The quantum brachistochrone with bounded spectral width

Statement. Among all Hamiltonians whose spectral width obeys E_max − E_min ≤ ħω, the least time in which a state ψ_i is carried into a state ψ_f is

T = (2/ω) arccos|⟨ψ_i|ψ_f⟩|.  (1)

It is attained by the constant Hamiltonian

H_opt = iħ(ω/2)(|ψ_⊥⟩⟨ψ_i| − |ψ_i⟩⟨ψ_⊥|),  (2)

where ψ_⊥ is a unit vector orthogonal to ψ_i in the span of the two states, with its phase fixed in comment 7. The state then follows a Fubini–Study geodesic with energy uncertainty ΔE = ħω/2.

▸ 1. At “among all Hamiltonians”: the premises

(a) The Hilbert space has finite dimension N ≥ 2. The state is a unit vector that obeys iħψ′ = H(t)ψ with ψ(0) = ψ_i, a prime denoting d/dt. H(t) is Hermitian and piecewise continuous, so ψ(t) keeps its norm and is continuous and piecewise continuously differentiable. Statements about derivatives refer to times at which H is continuous.

(b) With E_max(t) and E_min(t) the largest and smallest eigenvalues of H(t), the width W = E_max − E_min is at most ħω at every instant, where ω > 0 is a fixed angular frequency. No further restriction is imposed: any matrix element may be present and may depend on time. Such a Hamiltonian is called admissible.

(c) The state has arrived at time τ if ψ(τ) equals the unit vector ψ_f times a phase factor.

The inner product is conjugate-linear in its first argument, and 𝟙 is the identity operator. We write ⟨H⟩ = ⟨ψ|H|ψ⟩ and ΔE² = ⟨H²⟩ − ⟨H⟩², with ΔE ≥ 0, and define

θ = arccos|⟨ψ_i|ψ_f⟩|,  0 ≤ θ ≤ π/2.  (3)

For θ = 0 the state has arrived at τ = 0, in agreement with (1). From here on θ > 0.

▸ 2. At “spectral width”: why a difference of energies is bounded

If H(t) brings the state to the target at time τ, then λH(λt), with λ > 0, does so at τ/λ, because ψ(λt) solves its Schrödinger equation. Without a constraint the arrival time can therefore be made as short as one likes. The rescaling multiplies the width by λ, and so premise (b) limits it.

Adding c(t)𝟙 to H, with c real, multiplies the solution by the phase factor exp(−(i/ħ)∫c dt). This changes neither W nor ΔE nor the arrival time, so the zero of energy is free. We may thus refer the spectrum to its centre:

E_c = (E_max + E_min)/2,  K = H − E_c𝟙.

The extreme eigenvalues of K are ±W/2. Premise (b) says that the spectrum of K lies between −ħω/2 and +ħω/2.

▸ 3. At “ΔE = ħω/2”: from the width to the uncertainty

The width is a property of the operator, while ΔE depends on the state as well. To connect them, expand ψ in an orthonormal eigenbasis of H at one instant, with eigenvalues E_k and weights q_k ≥ 0 that sum to 1. Two identities hold:

(E_max − E_k)(E_k − E_min) = W²/4 − (E_k − E_c)²,

Σ q_k (E_k − E_c)² = ΔE² + (⟨H⟩ − E_c)².

The first is a difference of squares, since the ends of the spectrum are E_c ± W/2. The second follows on writing E_k − E_c as (E_k − ⟨H⟩) + (⟨H⟩ − E_c), because the cross term averages to zero. Average the first identity with the weights q_k and insert the second:

ΔE² = W²/4 − (⟨H⟩ − E_c)² − Σ q_k (E_max − E_k)(E_k − E_min).  (4)

Both subtracted terms are non-negative, the sum because each E_k lies between E_min and E_max. Hence

ΔE ≤ W/2 ≤ ħω/2.  (5)

Equation (4) also gives the conditions for ΔE = ħω/2. The width must equal ħω, no weight may lie on eigenvalues strictly inside the spectrum, and ⟨H⟩ must equal E_c. Together these put half of the weight at each end of the spectrum.

▸ 4. At “Fubini–Study”: the uncertainty is a speed

The vector (H − ⟨H⟩𝟙)ψ is orthogonal to ψ and has squared norm ΔE². We can therefore write

Hψ = ⟨H⟩ψ + ΔE η,  (6)

with η a unit vector orthogonal to ψ. When ΔE = 0, any such η serves.

Define the Fubini–Study distance of two unit vectors as d = arccos|⟨ψ_1|ψ_2⟩|. In this convention orthogonal states are π/2 apart, and the distance from ψ_i to ψ_f is θ. Phase factors on either vector leave d unchanged. By Pythagoras' theorem, sin d is the norm of the part of ψ_2 orthogonal to ψ_1.

Take ψ_1 = ψ(t) and ψ_2 = ψ(t + Δt). To first order in Δt the orthogonal part is (ψ′ − ⟨ψ|ψ′⟩ψ)Δt. Since sin d/d tends to 1, the distance covered per unit time is v = ‖ψ′ − ⟨ψ|ψ′⟩ψ‖. The Schrödinger equation and (6) turn the vector inside this norm into −i(ΔE/ħ)η, so

v² = ‖ψ′‖² − |⟨ψ|ψ′⟩|² = ΔE²/ħ².  (7)

The term ⟨H⟩ψ in (6) turns the phase and contributes nothing to v. The length of the path up to time τ is L = ∫v dt, taken from 0 to τ.

▸ 5. At “arccos”: how fast the distance from the start can grow

A bound on the speed becomes a bound on the time once we know that the distance from ψ_i grows no faster than v. Put

a(t) = ⟨ψ_i|ψ(t)⟩,  P = |a|² = cos²α,

where α(t), between 0 and π/2, is that distance. The Schrödinger equation gives a′ = −(i/ħ)⟨ψ_i|H|ψ⟩. With b = ⟨ψ_i|η⟩ and a star for the complex conjugate,

P′ = 2 Re(a*a′) = (2/ħ) Im(a*⟨ψ_i|H|ψ⟩) = (2ΔE/ħ) Im(a*b).  (8)

In the last step the contribution ⟨H⟩|a|² from (6) has dropped out because it is real.

The vectors ψ and η are orthonormal, so Bessel's inequality for the unit vector ψ_i reads |a|² + |b|² ≤ 1. Thus |b| ≤ sin α, and (8) gives |P′| ≤ (2ΔE/ħ) sin α cos α. On the other hand, P′ = −2α′ sin α cos α. For 0 < α < π/2 we may divide by sin α cos α and obtain

|α′| ≤ ΔE/ħ = v.  (9)

This argument uses H at a single instant and holds for any N. It covers time-dependent Hamiltonians and paths that leave the span of ψ_i and ψ_f.

▸ 6. At “least time”: integrating through the end points

The division that led to (9) is not allowed at α = 0, where the motion starts, or at α = π/2, where it ends for an orthogonal target. Continuity bridges these points. Suppose the state arrives at time τ, so that α(0) = 0 and α(τ) = θ. Let t_2 be the first time at which α = θ, and t_1 the last time before t_2 at which α = 0. Both exist because α is continuous.

Between t_1 and t_2 we have 0 < α < θ ≤ π/2, and (9) applies. Integrate it over a closed interval inside this range, and let the ends of the interval tend to t_1 and t_2. The change in α tends to θ, so θ is at most the integral of v from t_1 to t_2. Since v ≥ 0, extending the integral to the range from 0 to τ cannot reduce it. With v ≤ ω/2 from (5) and (7),

θ ≤ L = (1/ħ)∫ΔE dt ≤ ωτ/2.  (10)

The first inequality is the Mandelstam–Tamm bound for a time-dependent Hamiltonian, and its proof has not used premise (b). The second is where the width enters. Together they give τ ≥ 2θ/ω: no admissible Hamiltonian arrives before the time (1).

▸ 7. At “ψ_⊥”: its phase matters

Write ⟨ψ_i|ψ_f⟩ = exp(iβ) cos θ with β real. For θ < π/2 this fixes β up to multiples of 2π; for θ = π/2 any β may be chosen. Define

ψ_⊥ = [exp(−iβ)ψ_f − cos θ ψ_i]/sin θ.  (11)

The inner product of ψ_i with the numerator is cos θ − cos θ = 0. The squared norm of the numerator is 1 − 2cos²θ + cos²θ = sin²θ. So ψ_⊥ is a unit vector orthogonal to ψ_i, and

exp(−iβ)ψ_f = cos θ ψ_i + sin θ ψ_⊥,

with both coefficients real and non-negative.

Orthogonalising ψ_f against ψ_i without first removing the phase would give exp(iβ)ψ_⊥ instead. The combination cos θ ψ_i + exp(iβ) sin θ ψ_⊥ built from that vector has a squared overlap with the target of

|cos²θ + exp(iβ) sin²θ|² = 1 − sin²(2θ) sin²(β/2).

For 0 < θ < π/2 it misses the target unless exp(iβ) = 1.

▸ 8. At “attained”: the constant Hamiltonian does it

The operator (2) is Hermitian, because taking the adjoint reverses the sign of both the factor i and the bracket. It acts as

H_opt ψ_i = i(ħω/2)ψ_⊥,  H_opt ψ_⊥ = −i(ħω/2)ψ_i,

and it annihilates every vector orthogonal to the plane spanned by ψ_i and ψ_⊥. Its eigenvectors in that plane are (ψ_i ± iψ_⊥)/√2, with eigenvalues ±ħω/2. The remaining N − 2 eigenvalues are zero. The width is ħω, so H_opt is admissible.

Let Π be the projector onto the plane. The two relations above give H_opt² = (ħω/2)²Π, and H_opt Π = H_opt. The even and odd powers in the exponential series then sum separately:

exp(−iH_opt t/ħ) = 𝟙 − Π + Π cos(ωt/2) − i(2H_opt/ħω) sin(ωt/2).  (12)

Applied to ψ_i this yields

ψ(t) = cos(ωt/2) ψ_i + sin(ωt/2) ψ_⊥.  (13)

At t = 2θ/ω the right side is exp(−iβ)ψ_f, by (11). The lower bound of comment 6 is reached, and (1) is proved under premises (a) to (c).

Along (13), ⟨H_opt⟩ = 0 and ⟨H_opt²⟩ = (ħω/2)², so ΔE = ħω/2 throughout. If the vector ψ_f is wanted with its phase, use H_opt − (ħβ/T)𝟙. By comment 2 this supplies the factor exp(iβ) at time T and leaves the width unchanged, so prescribing the final phase costs no time.

▸ 9. At “geodesic”: shortest among all curves

Inequality (10) was proved for solutions of a Schrödinger equation, whereas a shortest path has to be compared with arbitrary curves. Let χ(t) be any continuous, piecewise continuously differentiable curve of unit vectors joining the two states. Constant norm makes ⟨χ|χ′⟩ purely imaginary. Multiplying χ by exp(iγ), with the real function γ defined by γ′ = i⟨χ|χ′⟩, produces a curve of the same length for which ⟨χ|χ′⟩ = 0. For that curve the Hermitian operator

iħ(|χ′⟩⟨χ| − |χ⟩⟨χ′|)

sends χ to iħχ′. Every such curve is thus a Schrödinger evolution up to phase, and L ≥ θ holds for it. The path (13) has v = ω/2 and length ωT/2 = θ. It is a shortest curve traversed at constant speed, hence a geodesic.

The factor 2 in (1) can be read on the Bloch sphere. In the ordered basis (ψ_i, ψ_⊥), H_opt is (ħω/2)σ_y, with σ_y the Pauli matrix. The Bloch vector of (13) is (sin ωt, 0, cos ωt). It turns along a great circle at the angular rate ω and must cover the angle 2θ, twice the Fubini–Study distance.

▸ 10. At “the constant Hamiltonian”: how much freedom is left

Suppose that an admissible H(t) arrives at τ = T. Comment 6 then gives θ ≤ (ω/2)(t_2 − t_1) ≤ ωT/2 = θ. It follows that t_1 = 0, t_2 = T and α′ = v = ω/2 in between.

First the path. For 0 < t < T the overlap a is non-zero, and a change of phase makes it positive. The state then has the form cos α ψ_i + sin α ξ(t), with ξ a unit vector orthogonal to ψ_i. Insert this into the first expression for v² in (7), using Re⟨ξ|ξ′⟩ = 0:

v² = α′² + sin²α (‖ξ′‖² − sin²α |⟨ξ|ξ′⟩|²).  (14)

By the Cauchy–Schwarz inequality the bracket is at least cos²α ‖ξ′‖². Therefore v = α′ forces ξ′ = 0. Arrival at the target then identifies ξ with the vector (11). For θ < π/2 the fastest path is unique up to phase. For θ = π/2 there is one fastest path for each value of exp(iβ).

Next the Hamiltonian. Let ψ evolve under the centred operator K. Since ΔE = ħω/2, the equality conditions of comment 3 give ⟨K⟩ = 0 and K²ψ = (ħω/2)²ψ. The first means ⟨ψ|ψ′⟩ = 0. The vector (13) has the same property, so the phase factor between the two is constant, and it equals 1 at t = 0. The Schrödinger equation for (13) now reads

Kψ = i(ħω/2)n,  n = −sin(ωt/2) ψ_i + cos(ωt/2) ψ_⊥.

Applying K once more gives Kn = −i(ħω/2)ψ. The operator H_opt acts on ψ and n in the same way, and these two vectors span the plane, so K and H_opt agree on it. Being Hermitian, K also maps the orthogonal complement of the plane into itself. Hence

H(t) = E_c(t)𝟙 + H_opt + G(t),  (15)

where G is Hermitian, acts within that complement and has its eigenvalues between −ħω/2 and +ħω/2. Conversely, each operator of this form is admissible and arrives at T. Apart from the zero of energy, constancy within the plane is thus a consequence of arriving in the least time.

▸ 11. At “E_max − E_min”: which operator is bounded in a driven system

Let the Hamiltonian be H_0 + V(t), with H_0 constant and given, and let the bound of premise (b) be placed on the drive V. The vector ψ_I = exp(iH_0t/ħ)ψ obeys

iħψ_I′ = V_I ψ_I,  V_I = exp(iH_0t/ħ) V exp(−iH_0t/ħ).  (16)

V_I and V are related by a unitary transformation and have the same eigenvalues. Admissible drives therefore correspond one to one with admissible operators V_I. All the results above hold with V_I in place of H, for a target that is fixed in this interaction picture, and ΔE is then the uncertainty of V_I.

In the original picture such a target is the moving vector exp(−iH_0t/ħ)ψ_f. If ψ_f is an eigenvector of H_0, the motion is a phase factor, and by premise (c) the arrival time is the same in both pictures.

▸ 12. In numbers: an NV centre driven between m_s = 0 and m_s = −1

Represent the nitrogen-vacancy (NV) centre by a model spin 1 that evolves unitarily. Its states |0⟩, |−1⟩ and |+1⟩, labelled by m_s, are taken as eigenvectors of H_0, with |−1⟩ lying ħω_0 above |0⟩. The drive is assumed to couple these two states and to leave |+1⟩ uncoupled:

V(t) = iħ(ω/2)[exp(iφ − iω_d t)|−1⟩⟨0| − h.c.].

Here ω_d is the drive frequency, φ its phase, and h.c. the Hermitian conjugate. With the detuning δ = ω_d − ω_0, equation (16) gives

V_I = iħ(ω/2)[exp(iφ − iδt)|−1⟩⟨0| − h.c.].  (17)

The eigenvalues are 0 and ±ħω/2 for every δ and φ, so all these drives have the same width. We assume ω/2π = 10 MHz; the numbers that follow belong to this model.

Start from ψ_i = |0⟩. For δ = 0 and φ = 0, (17) is the operator (2) with ψ_⊥ = |−1⟩, and ΔE = 2.07 × 10⁻⁸ eV. The target |−1⟩ has θ = π/2 and is reached at T = π/ω = 50 ns. On the way the state passes through (|0⟩ + |−1⟩)/√2, which has θ = π/4, at T = π/(2ω) = 25 ns. By comment 6, no drive within the same bound on the width shortens either time, even one that makes use of |+1⟩.

To see the two inequalities of (10) at work, aim at this equal superposition with a detuned drive. For ψ_I = c_0|0⟩ + c_1|−1⟩ the equations of motion are

c_0′ = −(ω/2) exp(−iφ + iδt) c_1,  c_1′ = (ω/2) exp(iφ − iδt) c_0.

With Ω = √(ω² + δ²), substitution confirms that the solution starting from |0⟩ is

c_0 = exp(iδt/2)[cos(Ωt/2) − i(δ/Ω) sin(Ωt/2)],

c_1 = (ω/Ω) exp(iφ − iδt/2) sin(Ωt/2).  (18)

The population of |−1⟩ is p = (ω/Ω)² sin²(Ωt/2). Its largest value is ω²/Ω², so a drive (17) with δ ≠ 0 does not complete the transfer to |−1⟩. From (17) and (18), ⟨V_I⟩ = ħδp and ⟨V_I²⟩ = (ħω/2)², so that

v = √(ω²/4 − δ²p²).  (19)

For |δ| < ω the population first reaches 1/2 when sin(Ωt/2) = Ω/(√2 ω). At that moment the square bracket in c_0 has the phase −arcsin(δ/ω). The two amplitudes are then equal, and the state has arrived, for

τ = (2/Ω) arcsin[Ω/(√2 ω)],  φ = δτ − arcsin(δ/ω).  (20)

The table lists these values, with the length L obtained by integrating (19) from 0 to τ.

δ/2π (MHz) | φ (rad) | τ (ns) | L | ωτ/2
0 | 0 | 25.00 | 0.7854 | 0.7854
3 | 0.173 | 25.32 | 0.7871 | 0.7954
6 | 0.354 | 26.46 | 0.7926 | 0.8314
9 | 0.563 | 29.75 | 0.8045 | 0.9347

In the resonant row θ = L = ωτ/2. In each detuned row θ < L < ωτ/2: the path is longer than the geodesic, and it is traversed at a mean speed below ω/2 because ⟨V_I⟩ moves away from the centre of the spectrum. At a detuning of 9 MHz the two effects together make the arrival time 19 percent longer than the least time of 25 ns.

Both inequalities of (10) become equalities only at resonance, and as the detuning grows the loss of speed, measured by ωτ/2 − L, costs more time than the detour L − θ. The curves show L and ωτ/2 against δ/2π for the passage from |0⟩ to the equal superposition, with ω/2π = 10 MHz held fixed and with τ and φ taken from (20). The horizontal line is the geodesic length θ = π/4.

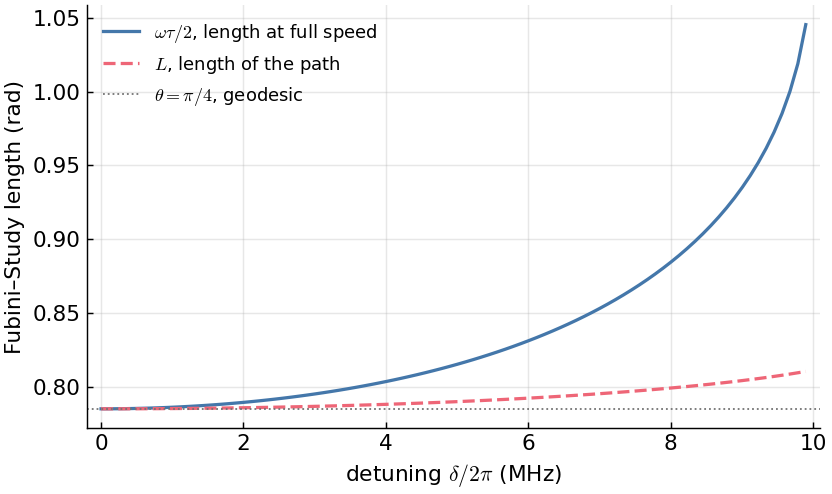

